Dear colleague,

Two equal walls with liquid between them and gas on their outer sides are drawn together by the meniscus, and the pull grows as the gap closes. I derive here the height above which this feedback leaves no equilibrium for a meniscus that stands at the top with its receding contact angle. I then show that this height separates the pairs that dry open from those whose tips meet, and I evaluate it for a model of titanium nitride walls in a fluorinated solvent.

\paragraph{Premises.}
The argument rests on five premises.

\begin{enumerate}
\item Two straight, parallel walls of width $W$ and height $H$ are clamped to a rigid base. Before loading, their facing surfaces are a distance $d$ apart, so $d$ is the full clear gap. The walls are so long in the direction $y$ that the problem is plane, and forces, moments and volumes are counted per unit length along $y$. The pair deforms with mirror symmetry about the middle of the gap.

\item The solid is homogeneous, isotropic, linearly elastic and free of initial stress, with Young's modulus $E$ and Poisson's ratio $\nu$. With $W\ll H$ and $d\ll H$, each wall is treated as an Euler--Bernoulli plate of small slope. Forces directed along the height of a wall, and their moments, are left out.

\item The liquid is at rest and has a constant surface tension $\gamma$. Gravity is left out, so the liquid pressure is uniform. Gas at one ambient pressure lies above the meniscus and on the dry top and outer faces. I write $p$ for the ambient pressure minus the liquid pressure, so that $p>0$ means suction. No other force acts between the walls.

\item The angle $\psi$ between the meniscus and the inner face of a wall is measured through the liquid. Drying starts from a flat meniscus at the top, $\psi=\pi/2$, and passes through a sequence of equilibria. The contact lines stay pinned at the top inner edges while $\psi$ exceeds the receding contact angle $\theta$, and they move down the faces with $\psi=\theta$. I take $0<\theta<\pi/2$.

\item The tilt of the walls is small: they count as vertical when the shape of the meniscus is found, and the suction is their sole load. Further on I restore both the tilt and the direct pull of the meniscus on the edges, and calculate the shift they cause.
\end{enumerate}

Let $z$ be the height above the base and $w(z)$ the deflection of either wall, positive toward the gap. The tip deflection is $\delta=w(H)$. Since both walls move, the gap at the tips is
\begin{equation}
g=d-2\delta .
\label{eq:gap}
\end{equation}

\paragraph{Bending of one wall.}
Let $\xi$ be the distance from the mid-plane of a wall, counted toward the gap, and let primes denote derivatives with respect to $z$. Cross-sections stay plane and normal to the mid-plane, so the vertical strain is $e=-\xi w''$. The stress across the thickness is zero in plate theory. The strain along $y$ is zero in a plane problem, and Hooke's law then requires $\sigma_y=\nu\sigma_z$. Hence $e=(\sigma_z-\nu\sigma_y)/E=(1-\nu^2)\sigma_z/E$, or
\begin{equation}
\sigma_z=E'e,\qquad E'=\frac{E}{1-\nu^2},
\label{eq:modulus}
\end{equation}
where the symbol $E'$ names the plane-strain modulus. The bending moment carried by a cross-section is
\begin{equation}
M=-\int_{-W/2}^{W/2}\xi\,\sigma_z\,d\xi=Dw'',\qquad D=\frac{E'W^3}{12}.
\label{eq:stiffness}
\end{equation}

The outer face feels the ambient pressure and the inner face the liquid pressure, so the net load is $p$, directed toward the gap and uniform over the height. The section at $z$ must balance the moment of all the load above it:
\begin{equation}
Dw''=\int_z^H p\,(\zeta-z)\,d\zeta=\frac{p}{2}(H-z)^2 .
\label{eq:moment}
\end{equation}
The clamp imposes $w(0)=w'(0)=0$. Integrating twice gives
\begin{equation}
w'=\frac{p}{6D}\left[H^3-(H-z)^3\right],\qquad
w=\frac{p\,z^2}{24D}\left(6H^2-4Hz+z^2\right).
\label{eq:shape}
\end{equation}
From this shape I need the tip deflection, the tip slope $\beta=w'(H)$ and the area swept by the wall:
\begin{equation}
\delta=\frac{pH^4}{8D},\qquad
\beta=\frac{pH^3}{6D}=\frac{4\delta}{3H},\qquad
\int_0^H w\,dz=\frac{pH^5}{20D}=\frac{2}{5}H\delta .
\label{eq:tip}
\end{equation}
The curvature is largest at the base, where $w''(0)=pH^2/(2D)=4\delta/H^2$. The largest strain in the wall is therefore $(W/2)\,w''(0)=2W\delta/H^2$.

\paragraph{The suction.}
The pressure difference is the same at every point of the meniscus. By the Young--Laplace law its cross-section is then a circular arc of radius $R=\gamma/p$. The arc spans the tip gap and meets each vertical face at the angle $\psi$, so it subtends the half-angle $\varphi=\pi/2-\psi$ at its centre. Its chord is $g=2R\sin\varphi=2R\cos\psi$, which gives
\begin{equation}
p=\frac{2\gamma\cos\psi}{d-2\delta}.
\label{eq:laplace}
\end{equation}
You can read the same equation as the vertical force balance of the meniscus: the two edges hold it up with $\gamma\cos\psi$ each, and the pressure difference pushes it down with $pg$. The gap at the meniscus thus fixes the suction over the whole height of the wall, although the gap lower down is wider.

\paragraph{The pull-in height.}
Inserting the suction \eqref{eq:laplace} into the first of equations \eqref{eq:tip} gives the condition that the deflection and the load agree:
\begin{equation}
\delta\,(d-2\delta)=\frac{\gamma H^4\cos\psi}{4D}
=\frac{3\gamma H^4\cos\psi}{E'W^3}.
\label{eq:balance}
\end{equation}
I introduce the closed fraction of the gap, $u$, and a load number $\Lambda$,
\begin{equation}
u=\frac{2\delta}{d},\qquad
\Lambda=\frac{24\,\gamma\cos\theta\,H^4}{E'W^3d^2}.
\label{eq:load}
\end{equation}
The left side of \eqref{eq:balance} equals $d^2u(1-u)/2$. Multiplying by $8/d^2$, we obtain
\begin{equation}
4u(1-u)=\Lambda\,\frac{\cos\psi}{\cos\theta}.
\label{eq:path}
\end{equation}

For the meniscus to leave the top it must reach $\psi=\theta$. In that state $4u(1-u)=\Lambda$, or $(1-2u)^2=1-\Lambda$, with the roots
\begin{equation}
u_\pm=\frac{1\pm\sqrt{1-\Lambda}}{2}.
\label{eq:roots}
\end{equation}
There are two equilibria for $\Lambda<1$. They merge at $\Lambda=1$, where $u=1/2$, and for $\Lambda>1$ no real root exists. Setting $\Lambda=1$ in \eqref{eq:load} gives the pull-in height $H_c$:
\begin{equation}
\boxed{\,H_c^4=\frac{E'W^3d^2}{24\,\gamma\cos\theta}\,},\qquad
\delta_c=\frac{d}{4},\qquad g_c=\frac{d}{2}.
\label{eq:result}
\end{equation}
Equilibrium at the receding angle is lost when each tip has moved by a quarter of the gap and half of the gap is still open. The load number can now be written $\Lambda=(H/H_c)^4$. At pull-in, equations \eqref{eq:laplace} and \eqref{eq:tip} and the strain at the base give
\begin{equation}
p_c=\frac{4\gamma\cos\theta}{d},\qquad
\beta_c=\frac{d}{3H_c},\qquad
e_c=\frac{Wd}{2H_c^2}.
\label{eq:critical}
\end{equation}
The suction is twice that between undeflected walls, and the premise $d\ll H$ secures the small slope.

To see why the limit lies at half the gap, hold the angle at $\theta$ and increase the closure by a small amount $\Delta u$. Because $p$ is proportional to $1/(1-u)$, the suction rises by the fraction $\Delta u/(1-u)$. Because the deflection is proportional to the load, this added suction sustains an added closure $u\,\Delta u/(1-u)$. The ratio of the sustained to the imposed displacement is
\begin{equation}
G=\frac{u}{1-u}.
\label{eq:gain}
\end{equation}
On the root $u_-$ we have $G<1$: the added suction cannot hold the added displacement. On the root $u_+$ we have $G>1$, and it holds more than was imposed. At $u=1/2$ the growth of the suction just uses up the stiffness of the walls.

\paragraph{What happens during drying.}
Evaporation changes the amount of liquid, and the angle of a pinned meniscus adjusts to it. I must therefore show that the drying pair follows \eqref{eq:path} in the direction of growing $u$. The volume of liquid is the original gap, less the areas swept by the two walls, less the circular segment $A$ between the meniscus and its chord:
\begin{equation}
V=Hd-\frac{4}{5}H\delta-A,\qquad
A=R^2\left(\varphi-\sin\varphi\cos\varphi\right),\qquad
\sin\varphi=\frac{g}{2R}.
\label{eq:volume}
\end{equation}
Regarding $A$ as a function of $g$ and $R$, differentiation gives
\begin{equation}
\frac{\partial A}{\partial g}=\frac{g}{2}\tan\varphi,\qquad
\frac{\partial A}{\partial R}=-2R\left(\tan\varphi-\varphi\right).
\label{eq:partials}
\end{equation}
Along the sequence of equilibria, $dg/d\delta=-2$. The radius $R=\gamma/p$ is inversely proportional to $\delta$ by \eqref{eq:tip}, so $dR/d\delta=-R/\delta$. The chain rule yields
\begin{equation}
\frac{dV}{d\delta}=-\frac{4}{5}H+g\tan\varphi
-\frac{2R^2}{\delta}\left(\tan\varphi-\varphi\right)
\le-\frac{4}{5}H+d\cot\theta .
\label{eq:monotone}
\end{equation}
The inequality uses $\tan\varphi\ge\varphi$, $g\le d$ and $\varphi\le\pi/2-\theta$, the last of which holds while the meniscus is pinned. For
\begin{equation}
H>\frac{5}{4}\,d\cot\theta
\label{eq:condition}
\end{equation}
the volume thus falls steadily as $\delta$ grows, and every loss of liquid brings the tips closer. I take this condition to be met.

Now read \eqref{eq:path} as an equation for the angle:
\begin{equation}
\cos\psi=\frac{4u(1-u)}{\Lambda}\cos\theta .
\label{eq:angle}
\end{equation}
As $u$ grows from zero, $\psi$ falls from $\pi/2$. Two cases follow.

If $H>H_c$, the right side of \eqref{eq:angle} peaks at $u=1/2$ with the value $\cos\theta/\Lambda$, which is less than $\cos\theta$. The angle passes through a minimum above $\theta$ and rises again, so the meniscus stays pinned. Further evaporation carries the walls through these pinned states to $u=1$, where the tips meet; this contact is what I mean by collapse. There $\delta=d/2$ and $A=0$, so \eqref{eq:volume} gives $V=3Hd/5$. The tips meet with three fifths of the liquid still between the walls.

If $H<H_c$, the angle reaches $\theta$ at $u=u_-$, before half of the gap has closed. The meniscus then leaves the top at the tip gap
\begin{equation}
g=\frac{d}{2}\left[1+\sqrt{1-(H/H_c)^4}\,\right].
\label{eq:release}
\end{equation}
The root $u_+$ is not reached, because the contact lines have moved away before it.

It remains to show that such a pair survives the descent of the meniscus. Let the contact lines stand at the height $sH$, with $0<s\le1$. The wall above them has gas on both sides, carries no moment and stays straight. The part below is the problem already solved, with $H$ replaced by $sH$. The closed fraction $u_s$ at the level of the meniscus therefore obeys $4u_s(1-u_s)=\Lambda s^4$. Since $\Lambda s^4<1$, the smaller root exists for every $s$, and at $s=1$ it is the state in which the meniscus left the top. I take the equilibria of the descent to lie on this root. There $1-u_s\ge1/2$, and so $u_s\le\Lambda s^4/2$.

By \eqref{eq:tip}, the slope at the meniscus is $4/(3sH)$ times the deflection there. Extending the straight part over the remaining height $(1-s)H$, I find for the closed fraction at the tips
\begin{equation}
u_{\mathrm{tip}}=u_s\left[1+\frac{4(1-s)}{3s}\right]
=u_s\,\frac{4-s}{3s}
\le\frac{\Lambda}{2}\,\frac{s^3(4-s)}{3}
\le\frac{\Lambda}{2}.
\label{eq:descent}
\end{equation}
The last step holds because $s^3(4-s)/3$ has the positive derivative $4s^2(3-s)/3$ and equals 1 at $s=1$. For $H<H_c$ the tips thus stay more than $d/2$ apart in every equilibrium on this root, and the deflection vanishes as $s$ tends to zero. The bound holds for each $s$ separately, whether the contact lines reach that height gradually or by a jump. Within the premises, and with the descent taken on this root, $H_c$ divides the pairs that dry open from those that collapse.

\paragraph{The tilt and the pull on the edges.}
I now drop the fifth premise for the state in which the meniscus stands at the top with the angle $\theta$. Each face leans toward the gap by $\beta$, so the meniscus leaves the edge at the angle $\theta-\beta$ to the downward vertical. Surface tension also pulls on the edge, with the component $\gamma\sin\theta$ normal to the wall. This adds the moment $\gamma\sin\theta\,(H-z)$ to the right side of \eqref{eq:moment}. The same two integrations and the same vertical force balance give
\begin{equation}
\delta=\frac{pH^4}{8D}+\frac{\gamma H^3\sin\theta}{3D},\qquad
\beta=\frac{pH^3}{6D}+\frac{\gamma H^2\sin\theta}{2D},\qquad
p=\frac{2\gamma\cos(\theta-\beta)}{d-2\delta}.
\label{eq:extended}
\end{equation}
Keep $H_c$ as defined by \eqref{eq:result}, which is equivalent to $2\gamma\cos\theta=Dd^2/H_c^4$, and put $\eta=H/H_c$, $\varepsilon=d/H_c$, $t=\tan\theta$ and $P=pd/(2\gamma\cos\theta)$. The three equations become
\begin{equation}
u=\frac{P\eta^4}{4}+\frac{\varepsilon t\eta^3}{3},\qquad
\beta=\frac{P\varepsilon\eta^3}{6}+\frac{\varepsilon^2t\eta^2}{4},\qquad
P(1-u)=\cos\beta+t\sin\beta .
\label{eq:scaled}
\end{equation}
Solving the first for $P$ and inserting it in the other two leaves
\begin{equation}
4\left(u-\frac{\varepsilon t\eta^3}{3}\right)(1-u)=\eta^4\left(\cos\beta+t\sin\beta\right),\qquad
\beta=\frac{2\varepsilon u}{3\eta}+\frac{\varepsilon^2t\eta^2}{36}.
\label{eq:full}
\end{equation}
The corrected pull-in height $H_c^*$ belongs to the maximum of $\eta$ along this curve near $u=1/2$. At fixed $\theta$ and to first order in $\varepsilon$, the curve is
\begin{equation}
4u(1-u)=\eta^4+\varepsilon t\eta^3\left[\frac{4}{3}(1-u)+\frac{2}{3}u\right].
\label{eq:first}
\end{equation}
The first term in the bracket comes from the pull on the edge and the second from the tilt. The maximum moves away from $u=1/2$ by an amount of order $\varepsilon$. As $4u(1-u)$ is stationary there, this displacement affects $\eta$ in second order, and I may set $u=1/2$ throughout and $\eta=1$ in the correction. The bracket is then $2/3+1/3=1$, so that $\eta^4=1-\varepsilon t$ and
\begin{equation}
H_c^*=H_c\left[1-\frac{\varepsilon t}{4}+O(\varepsilon^2)\right]
\simeq H_c-\frac{d}{4}\tan\theta .
\label{eq:shift}
\end{equation}
Both effects lower the height; the edge force supplies two thirds of the first-order shift and the tilt one third. For the pull-in height, the fifth premise therefore amounts to $d\tan\theta\ll H_c$, in addition to $d\ll H_c$. At fixed dimensions this condition fails as $\theta$ approaches $\pi/2$, so you cannot infer an unlimited height from the vanishing of $\cos\theta$ in \eqref{eq:result}.

\paragraph{Consequences for prevention.}
For walls of a prescribed height, \eqref{eq:result} becomes a requirement on the last liquid in the gap:
\begin{equation}
\gamma\cos\theta<\frac{E'W^3d^2}{24H^4}.
\label{eq:liquid}
\end{equation}
To double the pull-in height through the liquid you must divide $\gamma\cos\theta$ by 16, and to double it through the solid you must multiply $E'$ by 16. If you shrink $W$ and $d$ by a common factor, $H_c$ falls as the power $5/4$ of that factor, so the admissible aspect ratio $H_c/W$ falls as its fourth root. If the distance $W+d$ between the centres of the walls is prescribed, the product $W^3d^2$ is largest where $3/W=2/d$. The tallest pair that dries open then gives three fifths of that distance to the wall and two fifths to the gap.

\paragraph{A numerical illustration.}
Take walls of width $W=$ 10 nm with a gap $d=$ 20 nm. To represent titanium nitride I assume $E=$ 400 GPa and $\nu=$ 0.25. To represent the fluorinated solvent I assume $\gamma=$ 0.015 N/m and a receding angle of 30 degrees. These four values are round parameters of a model, and the results below belong to that model.

Equation \eqref{eq:modulus} gives $E'=$ 427 GPa, and \eqref{eq:result} gives
\begin{equation}
H_c=153.0\ \mathrm{nm},
\end{equation}
an aspect ratio $H_c/W$ of 15.3. At pull-in each tip has moved by 5.0 nm and the tip gap is 10 nm. By \eqref{eq:critical} the suction is then 2.60 MPa, the tip slope is 0.044 and the strain at the base is 0.43 percent; the second premise requires the solid to remain linear up to this strain. Condition \eqref{eq:condition} asks for a height above 43.3 nm, which all the heights considered here exceed.

The small parameter is $\varepsilon=$ 0.131. The first-order formula \eqref{eq:shift} lowers the pull-in height by 2.9 nm, to 150.1 nm. Locating the maximum of \eqref{eq:full} numerically gives $H_c^*=$ 150.2 nm, at a tip gap of 0.494 times $d$. The tilt and the edge force together thus reduce the height \eqref{eq:result} by 1.8 percent.

Finally, return to the five premises and place one pair on each side of the threshold. With a height of 140 nm the load number is 0.702; by \eqref{eq:release} the meniscus leaves the top at a tip gap of 15.5 nm, and the pair dries open. With a height of 170 nm the load number is 1.53; by \eqref{eq:angle} the angle of the meniscus falls no lower than 55.4 degrees, the contact lines stay pinned, and the tips meet. To dry this taller pair open at the same receding angle, you would need by \eqref{eq:liquid} a surface tension below 0.0098 N/m.

The closed fraction $u$ runs along the horizontal axis of the figure, and the curves give the height at which the model walls, with $W=$ 10 nm and $d=$ 20 nm, are in equilibrium with the meniscus at the top and $\psi=\theta=$ 30 degrees. With the suction alone the height peaks at $H_c=$ 153.0 nm where half of the gap has closed; the tilt and the edge force, included through \eqref{eq:full}, lower the peak to 150.2 nm. The line at 140 nm meets the rising branch, where the meniscus leaves the top, while the line at 170 nm passes above both curves, so the taller pair never reaches the receding angle.

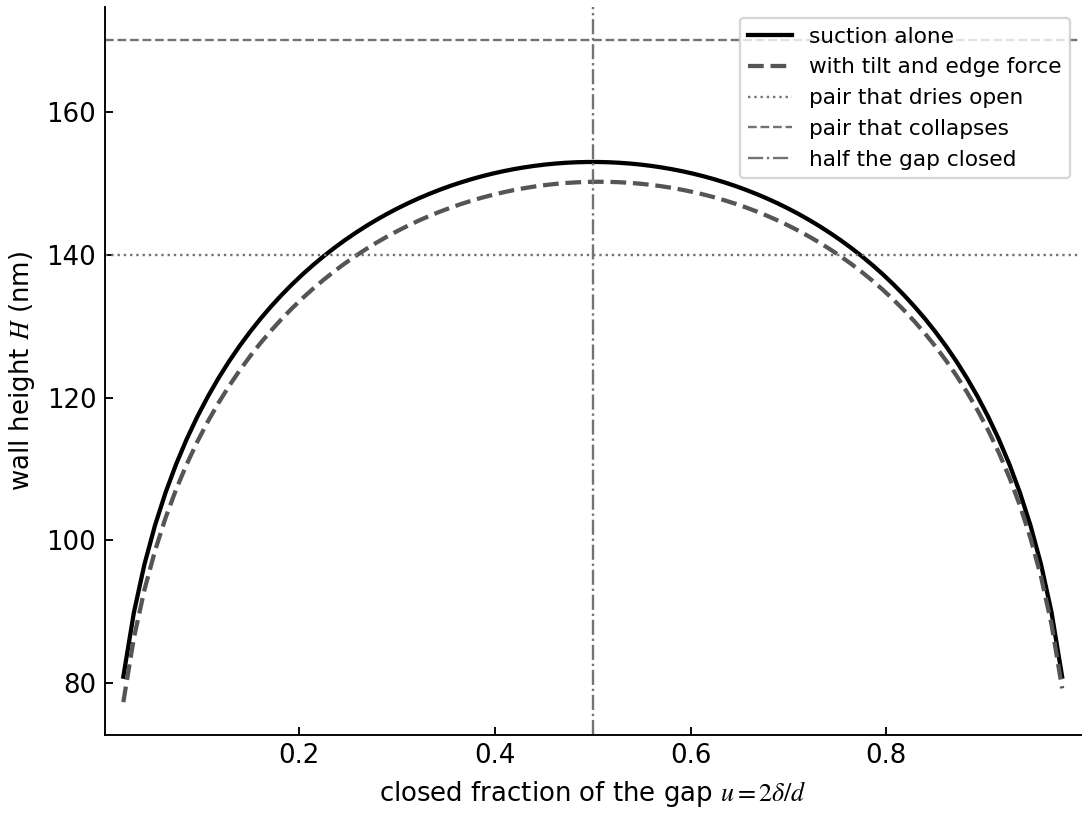

